\section*{Blocking and its fixed point}

\paragraph{The record.}
Consider a liquid slab with two parallel surfaces in a simulation box whose length normal to the slab is $L$. Its instantaneous surface tension is defined as
\begin{equation}
x=\tfrac12 L\,(p_\perp-p_\parallel),
\end{equation}
where $p_\perp$ and $p_\parallel$ are the normal and the mean tangential pressure of the box, and the factor $\tfrac12$ shares the result between the two surfaces. We take $N$ equally spaced readings, with $N$ a power of two, to be a section of an infinite stationary sequence with mean $\mu$ and finite covariances $\gamma_t=\mathrm{Cov}(x_j,x_{j+t})=\gamma_{-t}$. Angle brackets denote the expectation over records. The quantity sought is $V=\sigma^2$, the variance of the mean of the record.

\paragraph{The transformation.}
One blocking step replaces $n$ values by the $n'=n/2$ values
\begin{equation}
x'_j=\tfrac12(x_{2j-1}+x_{2j}).
\end{equation}
After $k$ steps each value is the mean of $b=2^k$ raw readings, and $n=N/b$ values remain. Unmarked symbols refer to the current level, a prime to the next level and a superscript $(0)$ to the raw data. For $n\ge2$ define
\begin{equation}
\bar x=\frac1n\sum_{j=1}^n x_j,\quad
c_0=\frac1n\sum_{j=1}^n(x_j-\bar x)^2,\quad
\hat\sigma^2=\frac{c_0}{n-1},\quad E=\langle\hat\sigma^2\rangle .
\end{equation}

\paragraph{The four claims.}
(i) A step leaves $\bar x$ and $V$ unchanged and maps the covariances to
\begin{equation}\label{eq:map}
\gamma'_0=\tfrac12(\gamma_0+\gamma_1),\qquad
\gamma'_t=\tfrac14(\gamma_{2t-1}+2\gamma_{2t}+\gamma_{2t+1}).
\end{equation}
(ii) Under conditions that each derivation states, the scaled block means $z_j=\sqrt b\,(x_j-\mu)$ tend to independent Gaussian variables. The limit is $b\to\infty$ at fixed $n$, so the record grows with the block. Since $N\hat\sigma^2$ is a continuous function of $z_1,\dots,z_n$, its distribution tends to the one computed at this fixed point.

(iii) At the fixed point
\begin{equation}\label{eq:result}
\sigma\approx\sqrt{\frac{c_0}{n-1}}\,\Bigl[1\pm\frac1{\sqrt{2(n-1)}}\Bigr],
\end{equation}
where $\pm$ denotes one standard deviation of the estimate, to leading order in $1/(n-1)$.

(iv) For non-negative covariances $E\le V$ at every level. If they also do not increase with the lag, $E$ does not fall from one level to the next.

\section*{First derivation: counting pairs in the time domain}

\paragraph{Why the error survives the step.}
Each old value enters one pair, so
\begin{equation}
\bar x'=\frac2n\sum_{j=1}^{n/2}\frac{x_{2j-1}+x_{2j}}2=\bar x .
\end{equation}
This holds record by record. The two means are the same random variable and therefore have the same variance $V$.

\paragraph{Where the weights 1, 2, 1 come from.}
A shift of the new sequence by one place is a shift of the old one by two, so the new sequence is stationary. Its covariance is
\begin{equation}
\gamma'_t=\tfrac14\mathrm{Cov}(x_{2j-1}+x_{2j},\;x_{2j+2t-1}+x_{2j+2t}).
\end{equation}
The four cross terms have lags $2t$, $2t+1$, $2t-1$ and $2t$, which gives the second formula of \eqref{eq:map}. The first is its case $t=0$, because $\gamma_{-1}=\gamma_1$. This proves (i).

\paragraph{What stays fixed.}
For uncorrelated data \eqref{eq:map} halves $\gamma_0$ and creates no correlation. The quantity with a fixed point is therefore $g_t=b\gamma_t=N\gamma_t/n$, the covariance of the $z_j$, and any $g_t$ proportional to $\delta_{t0}$ is fixed. To show that the flow arrives there, assume
\begin{equation}\label{eq:sum}
\sum_s\bigl|\gamma^{(0)}_s\bigr|<\infty,\qquad S=\sum_s\gamma^{(0)}_s>0,
\end{equation}
with sums over all integers. Two blocks $t$ places apart contain $b-|s-bt|$ pairs of raw readings at lag $s$ when this number is positive, and none otherwise. Hence
\begin{equation}\label{eq:flow}
g_t=\sum_s\max\bigl(0,\,1-|s/b-t|\bigr)\,\gamma^{(0)}_s .
\end{equation}
Every weight lies between 0 and 1, and at fixed $s$ it tends to $\delta_{t0}$ as $b\to\infty$. Dominated convergence gives $g_t\to S\delta_{t0}$. The choice $b=N$, for which $g_0=NV$, gives $NV\to S$.

\paragraph{How fast the flow arrives.}
Suppose that $M=\sum_{s\ge1}s\gamma^{(0)}_s$ also converges absolutely. By \eqref{eq:flow}, lag $s$ enters $b(S-g_0)$ with weight $\min(|s|,b)$. It enters $bg_1$ with weight $s$ for $0\le s\le b$, and with a smaller weight beyond. Dominated convergence now gives
\begin{equation}
b\,(S-g_0)\to2M,\qquad b\,g_1\to M .
\end{equation}
For $M\ne0$ each further step thus asymptotically halves both the distance of $g_0$ from $S$ and the covariance $g_1$ of neighbouring blocks.

\paragraph{Why the limit is Gaussian.}
Assume that all moments exist and that, for each order $r\ge3$, the joint cumulants $\kappa$ of the raw data are summable:
\begin{equation}\label{eq:cum}
K_r=\sum_{s_2,\dots,s_r}\bigl|\kappa\bigl(x^{(0)}_0,x^{(0)}_{s_2},\dots,x^{(0)}_{s_r}\bigr)\bigr|<\infty .
\end{equation}
Cumulants are multilinear, so a joint cumulant of $r$ of the $z_j$ is $b^{-r/2}$ times a sum of raw cumulants. The first index of that sum takes $b$ values, and for each of them the remaining sum is at most $K_r$ in magnitude. Therefore
\begin{equation}
|\kappa(z_{j_1},\dots,z_{j_r})|\le b^{1-r/2}K_r\to0\qquad(r\ge3).
\end{equation}
All moments of $z_1,\dots,z_n$ tend to those of independent Gaussian variables of variance $S$. A Gaussian distribution is determined by its moments, so the distributions converge too. This proves (ii).

\paragraph{Why the divisor is $n-1$.}
Expansion about $\mu$ gives $c_0=n^{-1}\sum_j(x_j-\mu)^2-(\bar x-\mu)^2$, so $\langle c_0\rangle=\gamma_0-V$. Let $\bar\gamma$ be the average covariance of the $n(n-1)$ ordered pairs of distinct values,
\begin{equation}
\bar\gamma=\frac2{n(n-1)}\sum_{t=1}^{n-1}(n-t)\gamma_t .
\end{equation}
Since $V$ is the average of all $n^2$ entries of the covariance matrix, $nV=\gamma_0+(n-1)\bar\gamma$. Substitution yields
\begin{equation}\label{eq:bias}
E=\frac{\gamma_0-V}{n-1}=\frac{\gamma_0-\bar\gamma}{n}=V-\bar\gamma .
\end{equation}
At the fixed point $\bar\gamma=0$, so $\hat\sigma^2$ is an unbiased estimate of $V=\gamma_0/n$.

\paragraph{The error of the error.}
Put $y_j=x_j-\mu$. Then $nc_0=\sum_{j,l}\Pi_{jl}y_jy_l$, where $\Pi_{jl}=\delta_{jl}-1/n$ is a symmetric projector of trace $n-1$. For independent Gaussian values, Isserlis' theorem gives
\begin{equation}
\langle y_jy_ly_my_p\rangle=\gamma_0^2(\delta_{jl}\delta_{mp}+\delta_{jm}\delta_{lp}+\delta_{jp}\delta_{lm}).
\end{equation}
The first pairing reproduces $\langle nc_0\rangle^2$, and each of the others contributes $\gamma_0^2\,\mathrm{tr}\,\Pi^2=\gamma_0^2(n-1)$. Thus
\begin{equation}
\mathrm{Var}(\hat\sigma^2)=\frac{2\gamma_0^2(n-1)}{n^2(n-1)^2}=\frac{2V^2}{n-1}.
\end{equation}
Write $\hat\sigma^2=V(1+\Delta)$, where $\Delta$ has mean zero and variance $2/(n-1)$. To first order in $\Delta$, $\hat\sigma=\sigma(1+\Delta/2)$. The relative standard deviation of $\hat\sigma$ is then $1/\sqrt{2(n-1)}$, and solving for $\sigma$ to the same order gives \eqref{eq:result}.

\paragraph{The bound and its rise are separate statements.}
The coefficients in \eqref{eq:map} are positive, so non-negative covariances stay non-negative. Then $\bar\gamma\ge0$, and \eqref{eq:bias} gives $E\le V$ at every level.

For the rise take $n\ge4$. Of the $n(n-1)$ ordered pairs, $n$ lie inside a new block and have covariance $\gamma_1$. The other $n(n-2)$ join different blocks, four to each ordered pair of blocks, and their average covariance is $\bar\gamma'$. Hence $(n-1)\bar\gamma=\gamma_1+(n-2)\bar\gamma'$, and with \eqref{eq:bias}
\begin{equation}\label{eq:rise}
E'-E=\bar\gamma-\bar\gamma'=\frac{\gamma_1-\bar\gamma}{n-2}.
\end{equation}
If $\gamma_1\ge\gamma_2\ge\dots$, the average $\bar\gamma$ cannot exceed $\gamma_1$, so $E'\ge E$. This ordering passes to the next level, because for $t\ge1$ each term of $\gamma'_t$ in \eqref{eq:map} is at least the corresponding term of $\gamma'_{t+1}$. This proves (iv). Non-negativity alone does not give the rise: for independent $\xi_j$ of unit variance, the sequence $\xi_j+\xi_{j-2}$ has $\gamma_1=0$ and $\bar\gamma>0$, so its first step lowers $E$.

\section*{Second derivation: filtering and folding the spectrum}

\paragraph{The premise.}
Let the raw data be a linear response to independent, identically distributed variables $\xi_m$ of mean zero and unit variance:
\begin{equation}\label{eq:lin}
x^{(0)}_j=\mu+\sum_m a_{j-m}\xi_m,\qquad\sum_m|a_m|<\infty,\qquad\sum_m a_m\ne0 .
\end{equation}
The raw spectrum $f_0(\omega)=|\sum_m a_me^{im\omega}|^2$ is then continuous, even and $2\pi$-periodic, with $f_0(0)>0$. With all frequency integrals taken over one period, the spectrum $f$ of any level is normalized by
\begin{equation}
\gamma_t=\int\frac{d\omega}{2\pi}\,f(\omega)\cos t\omega .
\end{equation}
It follows that a filter $\sum_ju_jx_j$, with transfer function $U(\omega)=\sum_ju_je^{ij\omega}$, multiplies the spectrum by $|U|^2$.

\paragraph{The mean is a product of filters.}
The mean of $n$ consecutive values has, up to a phase, the transfer function $H_n(\omega)=n^{-1}\sum_{j=0}^{n-1}e^{ij\omega}$, with
\begin{equation}
W_n(\omega)=|H_n(\omega)|^2=\frac{\sin^2(n\omega/2)}{n^2\sin^2(\omega/2)} .
\end{equation}
Separating even and odd $j$ gives $H_n(\omega)=H_2(\omega)H_{n/2}(2\omega)$. The right side describes pair averaging followed by the mean of $n/2$ values spaced two steps apart. Equal transfer functions have equal coefficients, so $\bar x'=\bar x$, and both have the variance $V=\int fW_n\,d\omega/2\pi$.

\paragraph{A step filters and then folds.}
Pair averaging multiplies $f$ by $W_2=\cos^2(\omega/2)$. Keeping every second result turns the new lag $t$ into the old lag $2t$:
\begin{equation}\label{eq:filter}
\gamma'_t=\int\frac{d\omega}{2\pi}\,f(\omega)\cos^2\frac\omega2\,\cos2t\omega .
\end{equation}
The identity $4\cos^2(\omega/2)\cos2t\omega=\cos(2t-1)\omega+2\cos2t\omega+\cos(2t+1)\omega$ gives \eqref{eq:map} and completes (i). Now substitute $\theta=2\omega$ in \eqref{eq:filter}. The old frequencies $\theta/2$ and $\theta/2+\pi$ fall on the same new frequency, so $2f'=Tf$ with
\begin{equation}
(Tf)(\theta)=\cos^2\frac\theta4\;f\Bigl(\frac\theta2\Bigr)+\sin^2\frac\theta4\;f\Bigl(\frac\theta2+\pi\Bigr).
\end{equation}
The two weights add to one, so a flat spectrum is fixed under $T$. At $\theta=0$ the second weight vanishes, so $T$ conserves the value at zero frequency.

\paragraph{Why the spectrum becomes flat.}
The spectrum of the $z_j$ is $bf=T^kf_0$. Filtering with $H_b$ and keeping every $b$th value folds $b$ frequencies together:
\begin{equation}
(T^kf_0)(\theta)=\sum_{m=0}^{b-1}W_b(\omega_m)f_0(\omega_m),\qquad\omega_m=\frac{\theta+2\pi m}b .
\end{equation}
These weights are non-negative, and they add to one because $T$ fixes constants. Choose $0<\eta<\pi$. Each frequency farther than $\eta$ from a multiple of $2\pi$ has a weight of at most $1/[b^2\sin^2(\eta/2)]$, and there are at most $b$ of them. Thus
\begin{equation}
|T^kf_0-f_0(0)|\le\max_{|\omega|\le\eta}|f_0(\omega)-f_0(0)|+\frac{\max f_0}{b\sin^2(\eta/2)} .
\end{equation}
Letting first $b\to\infty$ and then $\eta\to0$ shows that $T^kf_0\to f_0(0)$ uniformly. The $z_j$ become uncorrelated with variance $f_0(0)$, and the choice $b=N$ gives $NV\to f_0(0)$.

\paragraph{The Gaussian limit without higher moments.}
For fixed real $u_1,\dots,u_n$, equation \eqref{eq:lin} gives $Y=\sum_lu_lz_l=\sum_mw_m\xi_m$. Each raw reading belongs to one block, and $\sum_mw_m^2$ is the variance of $Y$, so
\begin{equation}
|w_m|\le\frac{\max_l|u_l|}{\sqrt b}\sum_j|a_j|\to0,\qquad\sum_mw_m^2\to f_0(0)\sum_lu_l^2 .
\end{equation}
The characteristic function $\phi$ of one $\xi_m$ obeys $\ln\phi(w)=-w^2/2+o(w^2)$. Independence and the uniform smallness of the $w_m$ then give
\begin{equation}
\ln\langle e^{iY}\rangle=\sum_m\ln\phi(w_m)\to-\tfrac12f_0(0)\sum_lu_l^2 .
\end{equation}
By L\'evy's continuity theorem the $z_j$ tend to independent Gaussian variables, which is (ii).

\paragraph{The whole distribution of the estimate.}
At the fixed point, expand the $n$ values $x_j-\mu$ in the real orthonormal basis of discrete sines and cosines. An orthogonal transformation takes independent Gaussian variables of variance $\gamma_0$ into variables of the same kind. The amplitude at zero frequency is $\sqrt n\,(\bar x-\mu)$, so $V=\gamma_0/n$. By Parseval's theorem $nc_0$ is the sum of the squares of the other $\nu=n-1$ amplitudes. Hence $nc_0/\gamma_0=\nu\hat\sigma^2/V$ has the chi-squared density $q^{\nu/2-1}e^{-q/2}/[2^{\nu/2}\Gamma(\nu/2)]$. Integrating $q/\nu$ and $\sqrt{q/\nu}$ against it gives $\langle\hat\sigma^2\rangle=V$ and
\begin{equation}
\frac{\langle\hat\sigma\rangle}\sigma=\sqrt{\frac2\nu}\,\frac{\Gamma((\nu+1)/2)}{\Gamma(\nu/2)}=1-\frac1{4\nu}+O(\nu^{-2}),
\end{equation}
where the last step uses Stirling's series. Therefore
\begin{equation}
\frac{\mathrm{Var}(\hat\sigma)}{\sigma^2}=1-\frac{\langle\hat\sigma\rangle^2}{\sigma^2}=\frac1{2\nu}+O(\nu^{-2}).
\end{equation}
The relative bias of $\hat\sigma$ is of order $1/\nu$ and its relative scatter is of order $1/\sqrt\nu$. Keeping the leading order gives \eqref{eq:result}.

\paragraph{The deficit is the slope of a chord.}
Define $v(b)=\int T^kf_0\,d\omega/2\pi$, so that $\gamma_0=v(b)/b$ and $V=v(N)/N$. Removing the zero-frequency amplitude leaves $\langle c_0\rangle=\int f(1-W_n)\,d\omega/2\pi=v(b)/b-v(N)/N$. With $n=N/b$ this becomes
\begin{equation}\label{eq:chord}
V-E=\frac{v(N)-v(b)}{N-b}.
\end{equation}
For (iv), assume that $f_0$ is a finite sum of relaxation spectra $AP_\lambda$, each with $A>0$ and $0<\lambda<1$, where
\begin{equation}
P_\lambda(\omega)=\sum_t\lambda^{|t|}e^{it\omega}=\frac{1-\lambda^2}{1-2\lambda\cos\omega+\lambda^2}.
\end{equation}
With $R_\lambda=(1-\cos\omega)P_\lambda$, a common denominator shows that
\begin{equation}
P_\lambda=\frac{1+\lambda}{1-\lambda}-\frac{2\lambda}{(1-\lambda)^2}R_\lambda .
\end{equation}
Both terms of $TR_\lambda$ contain the factor $\tfrac12\sin^2(\theta/2)$. What remains is $P_\lambda(\theta/2)+P_\lambda(\theta/2+\pi)=2P_{\lambda^2}(\theta)$, since the odd Fourier terms cancel. Hence $TR_\lambda=\tfrac12R_{\lambda^2}$ and $T^kR_\lambda=R_{\lambda^b}/b$. As $\int R_\lambda\,d\omega/2\pi=1-\lambda$, one relaxation mode contributes
\begin{equation}\label{eq:v}
v(b)=A\Bigl[\frac{1+\lambda}{1-\lambda}-\frac{2\lambda}{(1-\lambda)^2}\,\frac{1-\lambda^b}b\Bigr].
\end{equation}
The factor $(1-\lambda^b)/b=\int_0^{-\ln\lambda}e^{-bq}\,dq$ is decreasing and convex in real $b>0$. Thus $v$ is increasing and concave, and so is a sum of such modes. The chord slope \eqref{eq:chord} is therefore positive and falls as $b$ approaches $N$. For these spectra $E$ is a strictly rising lower bound on $V$, which is (iv).

\section*{What each route assumes}

\paragraph{The time-domain route.}
Claim (i) and the identities \eqref{eq:bias} and \eqref{eq:rise} use a constant mean, stationary finite covariances and an even $n$. Claim (iv) adds the sign and ordering of the covariances; it concerns the expectation $E$, holds at finite $N$ and uses no Gaussian property. The uncorrelated limit adds \eqref{eq:sum}. The Gaussian limit, and with it \eqref{eq:result}, adds the cumulant conditions \eqref{eq:cum}. No linear representation of the data is used.

\paragraph{The spectral route.}
Claim (i) uses the existence of a spectrum, and the flat limit uses its continuity. The Gaussian limit uses the linear form \eqref{eq:lin} with independent inputs, but no moment beyond the second. That form gives $\gamma^{(0)}_t=\sum_ma_ma_{m+t}$, which satisfies \eqref{eq:sum} with $S=f_0(0)$, so the two routes reach the same fixed point. Relaxation spectra have positive, decreasing covariances and are a special case of the first route's premise for (iv). The narrower premise yields the closed form \eqref{eq:v}.

\paragraph{Uncorrelated does not imply Gaussian.}
Let $x^{(0)}_j=\zeta\xi_j$, with independent standard Gaussian $\xi_j$ and an independent amplitude $\zeta$ of finite fourth moment, drawn once per record. The covariances are already at the fixed point. Yet at every level $z_j$ is $\zeta$ times a standard Gaussian variable, so $\langle z_j^4\rangle/\langle z_j^2\rangle^2=3\langle\zeta^4\rangle/\langle\zeta^2\rangle^2$, which exceeds 3 unless $\zeta^2$ is constant. Claim (ii) thus needs a premise beyond the covariances, such as \eqref{eq:cum} or \eqref{eq:lin}.

\paragraph{A plateau does not imply summability.}
With the same variables let $x^{(0)}_j=\zeta+\xi_j$. Then $\gamma_0=\mathrm{Var}\,\zeta+1/b$ and $\bar\gamma=\mathrm{Var}\,\zeta$. Equation \eqref{eq:bias} gives $E=1/N$ at every level, while $V=1/N+\mathrm{Var}\,\zeta$. An offset common to the whole record cancels from $c_0$, so neither this variance nor a systematic shift of $\mu$ appears in $\hat\sigma$.

\section*{A model slab}

\paragraph{A record that meets both sets of premises.}
Let the surface tension of a model slab of molten wiring metal follow
\begin{equation}
x^{(0)}_j-\mu=\lambda\,\bigl(x^{(0)}_{j-1}-\mu\bigr)+\sqrt{A(1-\lambda^2)}\;\xi_j,\qquad\lambda=e^{-\Delta t/\tau},
\end{equation}
with independent standard Gaussian $\xi_j$. The stationary solution has the form \eqref{eq:lin} with $a_m\propto\lambda^m$ for $m\ge0$ and $a_m=0$ otherwise. Its covariances are $A\lambda^{|t|}$, and its cumulants beyond the second vanish. Assume a standard deviation $\sqrt A$ of 400 mN/m and a correlation time $\tau$ of 0.5 ps. Take 65536 readings at intervals $\Delta t$ of 0.05 ps, a run of 3.28 ns. Equation \eqref{eq:v} at $b=N$ gives the model's standard error $\sigma$ as 6.99 mN/m.

\paragraph{Reading the levels.}
The table follows from \eqref{eq:chord} and \eqref{eq:v}. It lists the correlation of neighbouring blocks, $\rho=\gamma_1/\gamma_0$, which equals $v(2b)/v(b)-1$ by \eqref{eq:map}. It also lists the root-mean-square estimate $\sqrt E$, its relative deficit $d=1-\sqrt{E/V}$ and the fixed-point scatter $\epsilon=1/\sqrt{2(n-1)}$.

\begin{center}
\begin{tabular}{rrrrrr}
$k$ & $n$ & $\rho$ & $\sqrt E$ (mN/m) & $d$ (\%) & $\epsilon$ (\%)\\
\hline
0 & 65536 & 0.9048 & 1.56 & 77.7 & 0.276\\
2 & 16384 & 0.7656 & 2.94 & 57.9 & 0.552\\
4 & 4096 & 0.3958 & 4.95 & 29.2 & 1.10\\
7 & 512 & 0.0423 & 6.71 & 3.98 & 3.13\\
8 & 256 & 0.0203 & 6.85 & 1.97 & 4.43\\
12 & 16 & 0.0012 & 6.98 & 0.122 & 18.3
\end{tabular}
\end{center}

Without blocking, $\sqrt E$ falls short of $\sigma$ by a factor of 4.47. The deficit $d$ falls with $k$ by (iv), while $\epsilon$ rises, so they cross at most once. In this model the first level with $d<\epsilon$ is $k=8$, where a block lasts 12.8 ps and $\sqrt E$ is 6.85 mN/m.

The chord slope \eqref{eq:chord} falls as the blocks grow, so $\sqrt E$ rises towards $\sigma$ from below. The figure shows this rise for the model slab, with $N$ = 65536, $\Delta t$ = 0.05 ps, $\tau$ = 0.5 ps and $k$ treated as continuous, together with the band $\sigma(1\pm\epsilon)$ of the fixed-point scatter. The curve enters the band between $k=7$ and $k=8$; further steps remove little deficit, while the band keeps widening as fewer blocks remain.

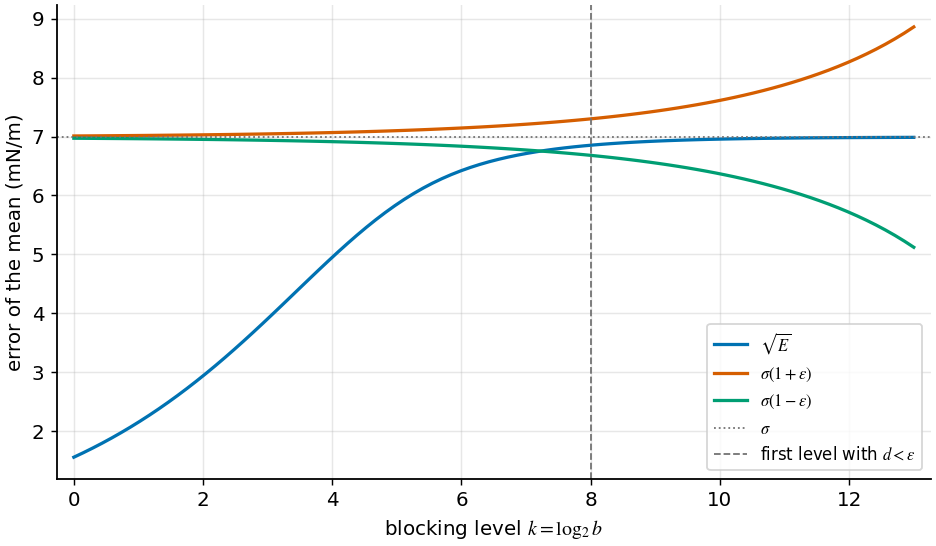

